# Titanium flowing into an Al–Si melt: predicting how the gettered dose responds

A silicon wafer contains dissolved titanium at uniform concentration $C_0$. One face carries a thin Al–Si melt, initially free of titanium. During an anneal, titanium diffuses to the melt and collects there. This guide derives the dose collected, then changes one condition at a time. At each stop, write down the sign and rough size of the effect before reading on.

## The model and its reference case

Let $x$ measure depth into the silicon from the melt interface. The premises are:

- Titanium diffuses in the silicon with constant diffusivity $D$, and the wafer is treated as semi-infinite.
- The melt has fixed thickness $d$ and is well mixed.
- The interface is fixed and in local equilibrium. The segregation coefficient is $k=C_\text{melt}/C_s$, where $C_s$ is the concentration in the silicon at $x=0$.
- Titanium leaves the silicon through this interface alone, and none precipitates.

The melt then holds a dose per unit area

$$Q=d\,C_\text{melt}=kd\,C_s=hC_s,\qquad h=kd.$$

The length $h$ is the melt's capacity: the thickness of silicon that would hold the same dose at concentration $C_s$.

The reference anneal lasts one hour at 1000 °C, with a melt 1 µm thick on a wafer 700 µm thick and $C_0=$ 10¹² cm⁻³. The model uses an assumed diffusivity $D=$ 10⁻⁹ cm²/s and an assumed segregation coefficient $k=$ 1000. The numerical results belong to this model.

## Deriving the filling law

**Stop and predict.** At the first instant, is the interface concentration $C_s$ equal to $C_0$ or to zero?

It is zero. The melt is empty, and equilibrium requires $C_s=C_\text{melt}/k$. As the melt fills, $C_s$ rises.

Write the deficit in the silicon as $U=C_0-C$. It obeys

$$\frac{\partial U}{\partial t}=D\frac{\partial^2U}{\partial x^2},\qquad U(x,0)=0\ \text{ for }x>0,\qquad U\to0\ \text{ as }x\to\infty.$$

The dose in the melt grows at the rate at which titanium arrives from the silicon:

$$h\frac{dC_s}{dt}=D\left.\frac{\partial C}{\partial x}\right|_{x=0}
\quad\Longrightarrow\quad
h\frac{dU_0}{dt}=D\left.\frac{\partial U}{\partial x}\right|_{x=0},$$

where $U_0(t)=U(0,t)$ starts at $C_0$. A Laplace transform in time, with variable $s$, gives a decaying profile $\hat U=\hat U_0\,e^{-x\sqrt{s/D}}$. The interface balance becomes

$$h\left(s\hat U_0-C_0\right)=-\sqrt{Ds}\,\hat U_0
\quad\Longrightarrow\quad
\hat U_0=\frac{C_0}{\sqrt s\left(\sqrt s+\sqrt D/h\right)}.$$

The inverse transform is $U_0=C_0\,e^{Dt/h^2}\operatorname{erfc}(\sqrt{Dt}/h)$. Define

$$u=\frac{\sqrt{Dt}}{h},\qquad E(u)=e^{u^2}\operatorname{erfc}(u),\qquad F(u)=1-E(u).$$

The filling law is then

$$\boxed{\frac{C_s}{C_0}=F(u),\qquad Q=C_0\,h\,F(u)}$$

Inverting the whole profile gives, with $z=x/(2\sqrt{Dt})$,

$$\frac{U}{C_0}=e^{x/h+Dt/h^2}\operatorname{erfc}(z+u)=e^{-z^2}E(z+u).$$

The second form follows from $(z+u)^2=z^2+x/h+u^2$.

## Two ceilings on the dose

Shifting the variable in the error-function integral by $u$ gives

$$E(u)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2uy}\,dy.$$

Differentiating under the integral shows that $E'<0$ and $E''>0$. Hence $F$ rises with $u$, and its slope falls. Its small-$u$ expansion is

$$F(u)=\frac{2u}{\sqrt\pi}-u^2+O(u^3).$$

A curve with falling slope lies below its initial tangent, so $F<2u/\sqrt\pi$ for $u>0$. Also $F<1$, because $E>0$. Multiplication by $C_0h$ gives two ceilings:

$$Q<2C_0\sqrt{\frac{Dt}{\pi}}\quad\text{(supply)},\qquad Q<C_0h\quad\text{(capacity)}.$$

The dose approaches the supply ceiling as $u\to0$ and the capacity ceiling as $u\to\infty$. 

The profile gives a check on the thick-wafer premise. Since $E(0)=1$ and $E$ falls, the deficit at depth $x$ is below $C_0e^{-z^2}$. For the largest $Dt$ used in this guide, that bound at the depth of the back face is 1.13 × 10⁻³⁷ of $C_0$.

It helps to express the dose as an equivalent depth $Q/C_0$: the thickness of untouched silicon that contains the same amount of titanium. In the reference case:

- supply ceiling: 21.4 µm
- capacity ceiling: 1000 µm
- filling variable: $u=$ 0.0190
- actual equivalent depth: 21.1 µm
- dose: $Q=$ 2.11 × 10⁹ cm⁻²

Supply is the lower ceiling. The melt has collected 3.01 % of the wafer's titanium. The capacity ceiling exceeds the wafer's entire content, so conservation prevents this wafer from filling the melt to $C_0h$.

## A rule for signs and sizes

Define the logarithmic slope

$$p(u)=\frac{uF'(u)}{F(u)},\qquad F'(u)=\frac{2}{\sqrt\pi}-2uE(u).$$

Because $F$ starts at zero and its positive slope falls, $F(u)>uF'(u)$. Thus $0<p<1$ for $u>0$. Differentiating $Q=C_0hF(\sqrt{Dt}/h)$ gives

$$\frac{\partial\ln Q}{\partial\ln(Dt)}=\frac p2,\qquad
\frac{\partial\ln Q}{\partial\ln h}=1-p.$$

Both exponents are positive: more time, faster diffusion or more capacity each increases the dose. The first exponent is below $1/2$ and the second is below 1.

In the reference case the exponents are 0.492 for time and 0.0166 for capacity. The dose therefore responds much more strongly to a small fractional change in time than to the same fractional change in melt thickness.

For finite changes at small $u$, let $a=\sqrt\pi\,u/2$ at the reference condition. The expansion of $F$ gives

$$Q\approx2C_0\sqrt{\frac{Dt}{\pi}}\,(1-a).$$

If $\sqrt{Dt}$ is multiplied by $r$ at fixed $h$, then $a$ becomes $ra$. To first order in $a$,

$$\frac{Q_\text{new}}{Q}\approx r\,\frac{1-ra}{1-a}\approx r\left[1-(r-1)a\right].$$

## Change 1: anneal for four hours

**Stop and predict.** Time is multiplied by 4. Does the dose rise by a factor of 4, by 2, or by slightly less than 2?

**Reasoning.** The supply ceiling scales as $\sqrt t$, so it doubles. The exponent for time stays below $1/2$, so the dose must less than double. The melt now contains more titanium, which raises $C_s$ and reduces the concentration difference driving the flow.

**Calculation.** With $r=2$, the short formula becomes

$$\frac{Q_\text{new}}{Q}\approx2(1-a),$$

which equals 1.966. The full filling law gives 1.967. The new dose is 4.14 × 10⁹ cm⁻².

## Change 2: double the melt thickness

Return to one hour, and make the melt 2 µm thick.

**Stop and predict.** The getter has twice the capacity. What happens to the dose, and what happens to the titanium concentration in the melt?

**Reasoning.** Doubling $d$ doubles $h$, but leaves the supply ceiling unchanged. The reference dose already lies close to that ceiling, so there is little room for an increase. Nearly the same dose is spread through twice the thickness, so the melt concentration nearly halves.

**Calculation.** Multiplying the expansion of $F$ by $C_0h$ gives

$$Q=C_0\left(2\sqrt{\frac{Dt}{\pi}}-\frac{Dt}{h}+\cdots\right).$$

Replacing $h$ by $2h$ halves the subtracted term. The dose therefore gains $C_0Dt/(2h)$ to this order, a fractional increase of

$$\frac{\Delta Q}{Q}\approx\frac{Dt/(2h)}{2\sqrt{Dt/\pi}}=\frac{\sqrt\pi}{4}\,u.$$

This predicts an increase of 0.841 %. The full law gives 0.837 %. The melt concentration, $Q/d$, is multiplied by 0.504.

**Check your understanding.** Suppose $k$ had doubled instead of $d$. The dose would be the same as in this change, because $k$ and $d$ enter $Q$ through their product. The melt concentration would rise by the same small percentage as the dose, because $d$ would be unchanged.

## Change 3: use a very thin melt

Return to the reference case, but reduce the melt thickness to 10 nm. The layer is still taken to be uniform, with the same $k$.

**Stop and predict.** The capacity falls by a factor of 100. Does the dose fall by the same factor?

**Reasoning.** The capacity ceiling is now 10 µm in equivalent depth. It has dropped below the supply ceiling of 21.4 µm. The dose must fall, but by far less than the capacity, because the reference melt was using a small part of its capacity.

The integral for $E$ gives a closer estimate. For $y>0$, $1-y^2<e^{-y^2}<1$, so

$$\frac1{\sqrt\pi}\left(\frac1u-\frac1{2u^3}\right)<E(u)<\frac1{\sqrt\pi\,u}.$$

The new value is $u=$ 1.90. Subtracting the bounds from 1 places the filled fraction $F$ between 0.703 and 0.744. The dose relative to the reference must therefore lie between 0.334 and 0.353.

**Calculation.** The full law gives $F=$ 0.733 and $Q=$ 7.33 × 10⁸ cm⁻². The dose ratio is 0.348, inside the predicted interval.

The sensitivities have changed too. The exponent for time is now 0.150, and that for capacity is 0.700. For this thin melt, a small fractional increase in thickness adds more dose than the same fractional increase in time.

The dose bends away from the capacity ceiling as the melt thickens and levels off just below the supply ceiling. The curves show the equivalent depth $Q/C_0$ against melt thickness for a one-hour anneal at 1000 °C, with $D=$ 10⁻⁹ cm²/s and $k=$ 1000 held fixed. The two ceilings cross at $d=$ 21.4 nm, between the thin melt and the reference melt.

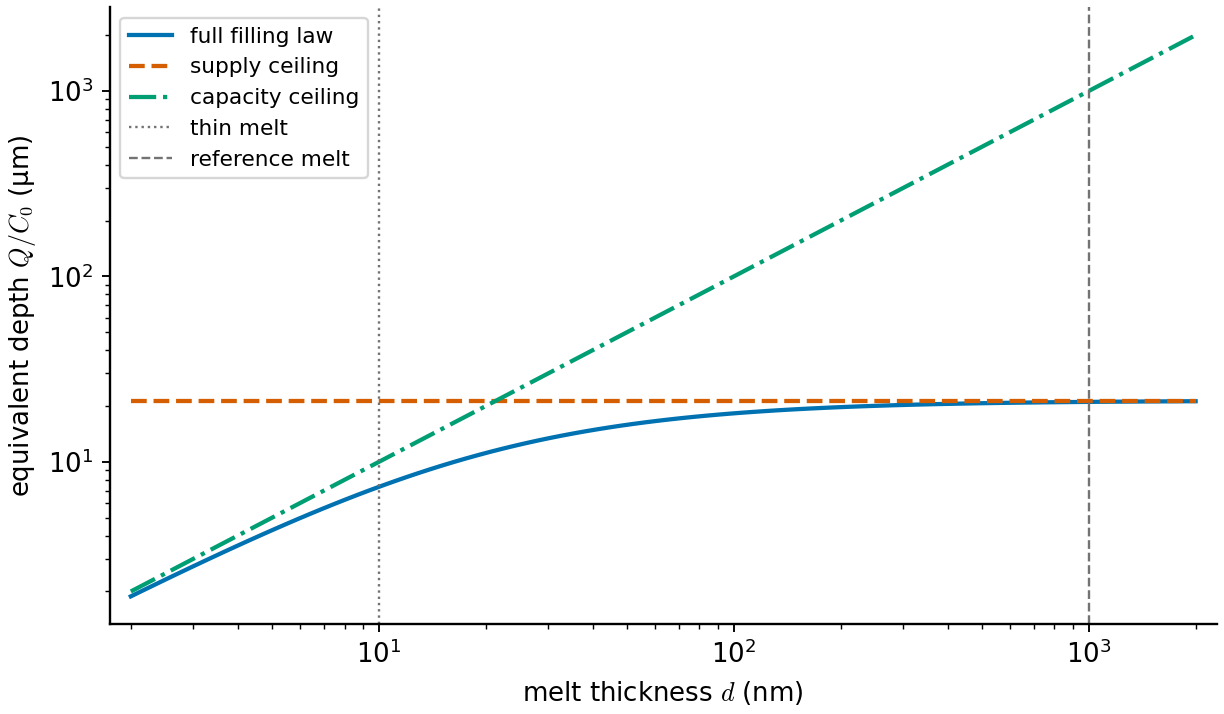

## Change 4: lower the temperature

Restore the reference melt thickness and the one-hour anneal, but lower the temperature to 900 °C. The diffusivity follows an Arrhenius law with an assumed activation energy $E_a=$ 1.8 eV. To isolate the effect of diffusion, the model holds $k$ fixed and keeps the layer molten.

**Stop and predict.** Does the dose fall by the same factor as the diffusivity?

**Reasoning.** Lower temperature reduces $D$, so the dose falls. Near the supply ceiling, $Q$ scales approximately as $\sqrt D$. The fractional fall in dose is therefore smaller than that in $D$. In the limit $u\to0$, the dose has an apparent activation energy $E_a/2$.

**Calculation.** With absolute temperatures $T$ and $T'$ before and after the change,

$$\frac{D'}{D}=\exp\!\left[-\frac{E_a}{k_B}\left(\frac1{T'}-\frac1T\right)\right],\qquad r=\sqrt{\frac{D'}D}.$$

The diffusivity ratio is 0.247, giving $r=$ 0.4970. The short formula $r[1-(r-1)a]$ predicts a dose ratio of 0.5012. The full law gives 0.5011.

The dose ratio is above $r$. At the lower temperature the melt receives less titanium, so $C_s$ stays lower and opposes the flow less.

## Compare your predictions

Each row changes one condition from the reference case.

| Condition | $u$ | $C_s/C_0$ | $Q$ (cm⁻²) | $Q/Q_\text{ref}$ |
|---|---:|---:|---:|---:|
| Reference | 0.0190 | 0.0211 | 2.11 × 10⁹ | 1 |
| Four hours | 0.0379 | 0.0414 | 4.14 × 10⁹ | 1.97 |
| Melt thickness doubled | 0.00949 | 0.0106 | 2.12 × 10⁹ | 1.01 |
| Melt thickness 10 nm | 1.90 | 0.733 | 7.33 × 10⁸ | 0.348 |
| Temperature 900 °C | 0.00943 | 0.0106 | 1.06 × 10⁹ | 0.501 |

The method is the same in every row: find the lower ceiling, ask whether the change moves it, and then use $F(u)$ for the size.

## Two final predictions

**1. Double $C_0$ in the reference case.** What happens to the dose and to the fraction of the wafer's titanium that is gettered?

*Answer.* The dose doubles, because $Q=C_0hF(u)$ and $u$ does not contain $C_0$. The wafer's initial content also doubles, so the gettered fraction is unchanged.

**2. Start with the 10 nm melt and extend its anneal from one hour to four.** Will the dose again nearly double?

*Answer.* No. After one hour the melt has reached the fraction 0.733 of its capacity ceiling, so the remaining rise cannot exceed a factor of $1/F=$ 1.36. The longer anneal doubles $u$ to 3.79, and the filling law gives a dose ratio of 1.17. The same change in time that nearly doubled the dose in the reference melt has a smaller effect here, because capacity has become the lower ceiling.